## Activity of a two-port and the maximum frequency of oscillation

A linear two-port that can deliver net power at a frequency $f$ can be made to oscillate there by a passive network, and one that absorbs power under every excitation cannot. The boundary between the two cases is the frequency at which Mason's unilateral gain $U$ equals one. The derivation below starts from the admittance matrix, constructs the embedding network explicitly, and applies the result to a model GaN HEMT.

### Premises and conventions

Voltages and currents are sinusoidal at the real angular frequency $\omega=2\pi f>0$, with time factor $e^{j\omega t}$ and peak-amplitude phasors. Both ports share a common terminal, and port currents are counted positive into the two-port. Then

$$
\begin{pmatrix} i_1\\ i_2\end{pmatrix}=
\begin{pmatrix} y_{11}&y_{12}\\ y_{21}&y_{22}\end{pmatrix}
\begin{pmatrix} v_1\\ v_2\end{pmatrix},\qquad y_{kl}=g_{kl}+jb_{kl}.
$$

An asterisk denotes complex conjugation, and a dagger denotes the conjugate transpose. The average power absorbed at port $k$ is $P_k=\tfrac12\,\mathrm{Re}(v_k^*i_k)$, and the net absorbed power is $P=P_1+P_2$. The two-port is called *active* at $\omega$ if some voltage vector $v$ gives $P<0$.

Two premises hold at each frequency considered:

1. $g_{11}>0$ and $g_{22}>0$.
2. $D\equiv g_{11}g_{22}-g_{12}g_{21}>0$.

Mason's unilateral gain is defined by

$$
U=\frac{|y_{21}-y_{12}|^2}{4\,(g_{11}g_{22}-g_{12}g_{21})}.
$$

A *passive embedding* is a linear, source-free network connected to the two ports that absorbs non-negative average power at $\omega$ for all port voltages and currents it permits. An *oscillation* at $\omega$ is a steady sinusoidal solution of the combined circuit with $v\neq0$ and no external source. This definition concerns the linear circuit at a real frequency; start-up from noise and amplitude limitation are not part of it.

### The activity condition

Inserting the currents into the net power gives

$$
2P=g_{11}|v_1|^2+g_{22}|v_2|^2+\mathrm{Re}(y_{12}v_1^*v_2)+\mathrm{Re}(y_{21}v_2^*v_1).
$$

A complex number and its conjugate have the same real part, so the last term equals $\mathrm{Re}(y_{21}^*v_1^*v_2)$. With

$$
s\equiv y_{12}+y_{21}^*,
$$

the two transfer terms combine:

$$
2P=g_{11}|v_1|^2+g_{22}|v_2|^2+\mathrm{Re}(s\,v_1^*v_2).
$$

Because $g_{11}>0$, the square can be completed in $v_1$:

$$
2P=g_{11}\left|v_1+\frac{s\,v_2}{2g_{11}}\right|^2
+\left(g_{22}-\frac{|s|^2}{4g_{11}}\right)|v_2|^2 .
$$

The first term is non-negative. If the bracket in the second term is non-negative, then $P\ge0$ for every $v$. If the bracket is negative, the choice $v_2\neq0$, $v_1=-s v_2/(2g_{11})$ removes the first term and leaves $P<0$. Hence

$$
\boxed{\text{active}\iff |y_{12}+y_{21}^*|^2>4g_{11}g_{22}}
$$

This step uses premise 1 and does not use premise 2.

### Equivalence with $U>1$

Expanding the two squared moduli gives

$$
|y_{12}+y_{21}^*|^2=|y_{12}|^2+|y_{21}|^2+2\,\mathrm{Re}(y_{12}y_{21}),
$$

$$
|y_{21}-y_{12}|^2=|y_{12}|^2+|y_{21}|^2-2\,\mathrm{Re}(y_{12}y_{21}^*).
$$

Their difference is

$$
2\,\mathrm{Re}\big[y_{12}(y_{21}+y_{21}^*)\big]=2\,\mathrm{Re}(2g_{21}y_{12})=4g_{12}g_{21}.
$$

Therefore

$$
|s|^2-4g_{11}g_{22}=|y_{21}-y_{12}|^2-4(g_{11}g_{22}-g_{12}g_{21})=4D\,(U-1).
$$

Since $D>0$ by premise 2, the left side has the sign of $U-1$. The two-port is active if and only if $U>1$.

Premise 2 fixes the direction of this inequality. If $D<0$ while premise 1 holds, then $U\le0$, yet $|s|^2-4g_{11}g_{22}=|y_{21}-y_{12}|^2+4|D|>0$. Such a two-port is active although its $U$ does not exceed one.

### No oscillation where $U<1$

For $U<1$ the bracket in the completed square is positive. Both terms are then non-negative, and they vanish together when $v_2=0$ and $v_1=0$. Hence $P>0$ for every $v\neq0$.

Let a passive embedding be connected. Its port voltages are also $v$, and Kirchhoff's current law makes the currents into it $-i$. It therefore absorbs the power $P_e=-P$. An oscillation would have $v\ne0$ and thus $P_e<0$, which contradicts passivity. No passive embedding, reciprocal or not, sustains an oscillation where $U<1$.

### An embedding that oscillates where $U>1$

For $U>1$ there is a vector $v$ with $P<0$. Neither component vanishes, since $v_2=0$ would give $2P=g_{11}|v_1|^2\geq0$ and $v_1=0$ would give $2P=g_{22}|v_2|^2\geq0$. By linearity the vector can be scaled to

$$
v=\begin{pmatrix}1\\ r\end{pmatrix},\qquad r=r'+jr''.
$$

If $r$ is real, a sufficiently small change of its phase makes $r''\neq0$ and, because $P$ is continuous in $v$, keeps $P<0$. So $r''\ne0$ can be assumed.

Try an embedding made of equal conductances $g$ across the two ports and a lossless reciprocal network with a real symmetric susceptance matrix $B$:

$$
Y_e=g\begin{pmatrix}1&0\\0&1\end{pmatrix}+j\begin{pmatrix}B_{11}&B_{12}\\B_{12}&B_{22}\end{pmatrix}.
$$

Oscillation with voltages $v$ requires $i+Y_ev=0$, where $i=Yv$. Multiplication by $j$ turns this into

$$
Bv=u,\qquad u\equiv j(i+gv).
$$

Written out, the two complex equations are

$$
B_{11}+rB_{12}=u_1,\qquad B_{12}+rB_{22}=u_2 .
$$

Three of their four real parts determine the three susceptances:

$$
B_{12}=\frac{\mathrm{Im}\,u_1}{r''},\qquad
B_{11}=\mathrm{Re}\,u_1-r'B_{12},\qquad
B_{22}=\frac{\mathrm{Im}\,u_2}{r''}.
$$

The fourth equation, $\mathrm{Re}\,u_2=B_{12}+r'B_{22}$, becomes after multiplication by $r''$

$$
\mathrm{Im}\,u_1+r'\,\mathrm{Im}\,u_2-r''\,\mathrm{Re}\,u_2=\mathrm{Im}(u_1+r^*u_2)=\mathrm{Im}(v^\dagger u)=0 .
$$

From the definition of $u$,

$$
\mathrm{Im}(v^\dagger u)=\mathrm{Re}(v^\dagger i)+g\,v^\dagger v=2P+g\,(1+|r|^2).
$$

The condition is met by

$$
g=-\frac{2P}{1+|r|^2}>0 .
$$

The embedding is passive: for any port voltages $w$, the number $w^\dagger Bw$ is real, so the absorbed power is $\tfrac12 g\,w^\dagger w\ge0$. It can be built at $\omega$ as a π-network with susceptance $B_{11}+B_{12}$ across port 1, $B_{22}+B_{12}$ across port 2 and $-B_{12}$ between the ports. A positive susceptance is a capacitor, a negative one an inductor, and a zero one an open circuit. Thus every frequency with $U>1$ admits an oscillation with a passive, reciprocal embedding.

### The largest equal port loading

The construction leaves the choice of $v$ open. Consider the Hermitian part of the admittance matrix,

$$
H=\frac{Y+Y^\dagger}{2}=\begin{pmatrix}g_{11}&s/2\\ s^*/2&g_{22}\end{pmatrix},\qquad 2P=v^\dagger Hv .
$$

Its smaller eigenvalue is

$$
\lambda=\frac{g_{11}+g_{22}}{2}-\sqrt{\left(\frac{g_{11}-g_{22}}{2}\right)^2+\frac{|s|^2}{4}} .
$$

Its determinant is $g_{11}g_{22}-|s|^2/4=-D(U-1)$, and its trace is positive. Hence $\lambda<0$ for $U>1$, $\lambda=0$ for $U=1$ and $\lambda>0$ for $U<1$.

For $U\geq1$ the modulus $|s|$ is positive, and the first row of $Hv=\lambda v$ gives the eigenvector ratio

$$
r=-\frac{2(g_{11}-\lambda)}{s}.
$$

Here $g_{11}-\lambda>0$, so $r$ is non-real when $\mathrm{Im}\,s=b_{12}-b_{21}\neq0$. For this vector $2P=\lambda(1+|r|^2)$, and the construction yields $g=-\lambda$.

A larger equal loading prevents oscillation with any passive remainder of the embedding. If $g>-\lambda$, the two-port together with its port conductances has the Hermitian part $H+g\mathbf 1$, where $\mathbf 1$ is the unit matrix. Both eigenvalues are positive, so the combination absorbs power for every $v\neq0$.

### The frequency $f_{\max}$ and its uniqueness

Let premises 1 and 2 hold over the frequency range considered, and let $U(f)$ be continuous and strictly decreasing there, with a crossing of one inside the range. A strictly decreasing function takes the value one at a single frequency, which defines $f_{\max}$:

$$
U(f_{\max})=1 .
$$

Below $f_{\max}$, $U>1$ and an oscillating passive embedding exists at each frequency. Above it, $U<1$ and none exists. Thus $f_{\max}$ is the upper limit of the frequencies of oscillation over all passive embeddings.

At $f_{\max}$ itself $\lambda=0$. If $b_{12}\neq b_{21}$, the eigenvector has $r''\neq0$, and the construction works with $g=0$. The limit is then attained with a lossless reciprocal embedding.

The same frequency follows from power gain, provided $|y_{21}|>|y_{12}|$. Let a source with positive conductance drive port 1, and let a passive load terminate port 2. The load receives $-P_2$, while the source's available power $P_{\rm av}$ satisfies $P_{\rm av}\ge P_1$.

- For $U<1$, a nonzero excitation gives $P_1+P_2>0$, so $-P_2<P_1\le P_{\rm av}$. The transducer gain $-P_2/P_{\rm av}$ is below one for every such source and load.
- For $U=1$, $P_1+P_2\ge0$, so the transducer gain is at most one. The eigenvector with $\lambda=0$ has $P_1+P_2=0$.

It remains to show that this eigenvector carries power from port 1 to port 2. With $v_2=-2g_{11}v_1/s$,

$$
2P_1=g_{11}|v_1|^2\left[1-2\,\mathrm{Re}\frac{y_{12}}{s}\right]
=g_{11}|v_1|^2\,\mathrm{Re}\frac{y_{21}^*-y_{12}}{y_{21}^*+y_{12}}
=g_{11}|v_1|^2\,\frac{|y_{21}|^2-|y_{12}|^2}{|s|^2}>0 .
$$

In the last step the fraction was extended by $y_{21}+y_{12}^*$; the mixed terms $y_{21}^*y_{12}^*-y_{12}y_{21}$ are imaginary. The load admittance $-i_2/v_2$ has conductance $-2P_2/|v_2|^2=2P_1/|v_2|^2>0$, so it is passive. The input conductance $2P_1/|v_1|^2$ is positive too, so a conjugately matched source gives $P_1=P_{\rm av}$. The largest transducer gain at $f_{\max}$ is therefore one. The unit crossing of $U$, the limit of oscillation and the first frequency, coming from above, at which matched gain reaches one are the same $f_{\max}$.

### A model HEMT

A common-source HEMT is modelled with the gate as port 1 and the drain as port 2. Its positive elements are the transconductance $g_m$, output conductance $g_{ds}$, capacitances $C_{gs}$, $C_{gd}$, $C_{ds}$ and a series gate resistance $R_g$. All are independent of frequency. Let $C=C_{gs}+C_{gd}$ and $x=\omega R_gC$.

Inside $R_g$ the admittances are

$$
a_{11}=j\omega C,\quad a_{12}=-j\omega C_{gd},\quad a_{21}=g_m-j\omega C_{gd},\quad a_{22}=g_{ds}+j\omega(C_{gd}+C_{ds}).
$$

The inner gate voltage is $v_1-R_gi_1$. Substituting it into the inner equations and solving for the currents gives

$$
y_{11}=\frac{a_{11}}{1+jx},\quad y_{12}=\frac{a_{12}}{1+jx},\quad y_{21}=\frac{a_{21}}{1+jx},\quad
y_{22}=a_{22}-\frac{R_ga_{12}a_{21}}{1+jx}.
$$

The real parts are

$$
g_{11}=\frac{\omega Cx}{1+x^2},\qquad
g_{22}=g_{ds}+\frac{R_g\,\omega C_{gd}(\omega C_{gd}+g_mx)}{1+x^2},
$$

$$
g_{12}=-\frac{\omega C_{gd}x}{1+x^2},\qquad
g_{21}=\frac{g_m-\omega C_{gd}x}{1+x^2}.
$$

Both $g_{11}$ and $g_{22}$ are positive. For $D$, use $\omega CR_g=x$:

$$
g_{11}g_{22}=\frac{\omega Cx\,g_{ds}}{1+x^2}+\frac{x^2\,\omega C_{gd}(\omega C_{gd}+g_mx)}{(1+x^2)^2},
$$

$$
-g_{12}g_{21}=\frac{\omega C_{gd}x\,(g_m-\omega C_{gd}x)}{(1+x^2)^2}.
$$

In the sum the terms with $(\omega C_{gd})^2$ cancel, and $g_m\omega C_{gd}x(1+x^2)$ remains in the second numerator. Hence

$$
D=\frac{\omega x\,(Cg_{ds}+g_mC_{gd})}{1+x^2}
=\frac{\omega^2R_gC\,(Cg_{ds}+g_mC_{gd})}{1+x^2}>0 .
$$

Both premises hold at every $\omega>0$. Since $y_{21}-y_{12}=g_m/(1+jx)$, the factor $1+x^2$ cancels in $U$:

$$
U=\frac{g_m^2}{4\omega^2R_gC\,(Cg_{ds}+g_mC_{gd})}=\left(\frac{f_{\max}}{f}\right)^2,
$$

$$
f_{\max}=\frac{g_m}{4\pi\sqrt{R_gC\,(Cg_{ds}+g_mC_{gd})}} .
$$

This $U$ is continuous and strictly decreasing, so $f_{\max}$ is unique in the model. The capacitance $C_{ds}$ does not enter it.

The remaining conditions are also met. The transfer sum is

$$
s=\frac{g_m-2\omega C_{gd}x+jg_mx}{1+x^2},
$$

so $b_{12}-b_{21}=g_mx/(1+x^2)\neq0$. Moreover, $|a_{21}|^2-|a_{12}|^2=g_m^2>0$ gives $|y_{21}|>|y_{12}|$.

### Numerical illustration: a model GaN HEMT at 200 GHz

The following element values are assumed parameters of a model GaN HEMT; the results belong to this model.

| Assumed element | Value |
|---|---|
| $g_m$ | 50 mS |
| $g_{ds}$ | 4 mS |
| $C_{gs}$ | 60 fF |
| $C_{gd}$ | 10 fF |
| $C_{ds}$ | 20 fF |
| $R_g$ | 4 Ω |

The closed formula gives $f_{\max}=$ 269 GHz. At 200 GHz the unilateral gain is $U=$ 1.81, which exceeds one.

The activity condition gives the same verdict. The input and output conductances are $g_{11}=$ 27.5 mS and $g_{22}=$ 5.35 mS. Thus $2\sqrt{g_{11}g_{22}}=$ 24.3 mS, while $|s|=$ 39.8 mS is larger.

The plot below shows both sides of this comparison, $|s|$ and $2\sqrt{g_{11}g_{22}}$, against frequency, with all element values fixed as in the table. The first falls and the second rises, and they cross at $f_{\max}=$ 269 GHz. The model device is active to the left of the crossing and absorbs power under every excitation to the right.

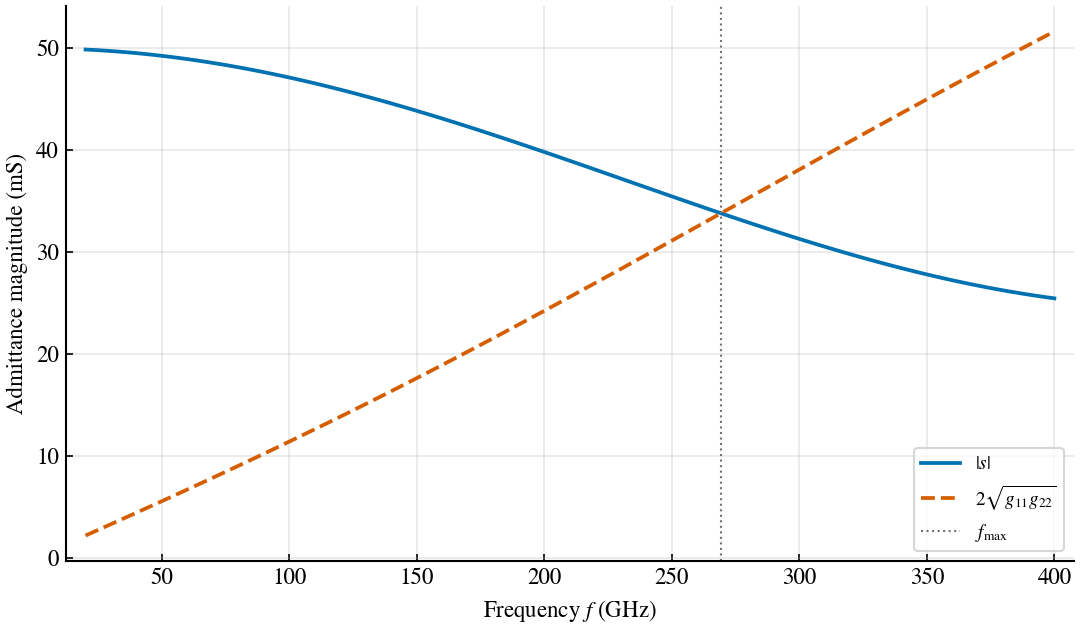

The smaller eigenvalue of $H$ is $\lambda=$ −6.35 mS. Its eigenvector has a voltage ratio $r=v_2/v_1$ with real part −1.56 and imaginary part 0.669. The construction then gives this passive embedding:

| Embedding element | Value |
|---|---|
| Resistor across each port, $1/g$ | 157 Ω |
| Capacitor across port 1 | 70.9 fF |
| Capacitor across port 2 | 51.4 fF |
| Inductor between the ports | 11.2 pH |

With these elements the determinant of $Y+Y_e$ vanishes at 200 GHz, so the source-free circuit supports a steady sinusoid there. The two resistors absorb the net power that the transistor delivers. Above 269 GHz, no passive embedding of this model device can sustain an oscillation.